Read it as a graphical solver: each dot satisfies two conditions at once. The figure is a model of metals on monolayer MoS₂, with rounded inputs and the charge smeared evenly over a plane.

- **Grey, electrostatics:** $\Phi_B=\phi_M-\chi+Kn$. Here $\phi_M$ is the metal's work function, $\chi=4.2$ eV the electron affinity, and $K$ the barrier shift per unit of charge density.
- **Coloured, filling:** how many net electrons $n$ the gap states hold at that barrier. Teal is for metal-induced gap states (MIGS), the tails of metal wave functions; dashed blue is for defects. They represent two alternative contacts, so use one at a time.

Pick a metal, follow its grey line to your filling curve, and drop down to the barrier axis.

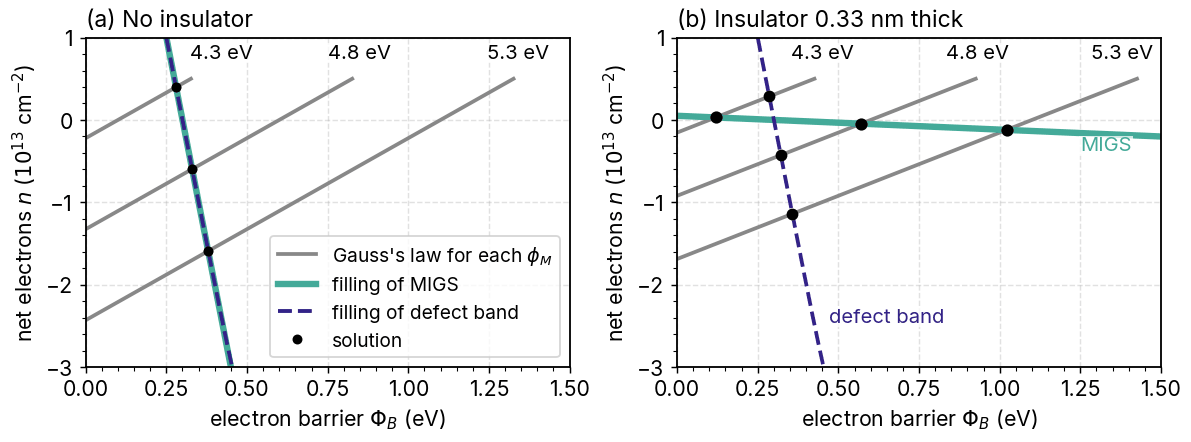

The settings move the lines in different ways:

- **Changing the metal** slides the grey line sideways.
- **Adding an insulator** increases $K$, so each grey line tilts flatter about its $n=0$ point.
- **Removing gap states** flattens the filling curve. The insulator does this to MIGS, because the metal's tails die out inside it.

To get a number, take the outer two dots on one curve and compute $S=\Delta\Phi_B/\Delta\phi_M$. For teal in (b):

$$S\approx\frac{1.02-0.12}{5.3-4.3}=0.90$$

The barrier nearly follows the metal.

Now do the same for the dashed curve in both panels. Its dots move *closer together* when the insulator goes in: the defects hold the barrier more firmly, though the curve itself hasn't changed. With a larger $K$, each exchanged electron shifts the barrier more, so less charge does the job. Check the heights of the 5.3 eV dots.

That gives you the decision. Panel (a) can't separate the two origins, since the curves coincide. Measure $S$ with and without the insulator: a jump towards 1 points to MIGS, a drop to defects. This only works if the defect density stays the same. An insulator that also protects the surface from damage could release the barrier in a defect-pinned contact too.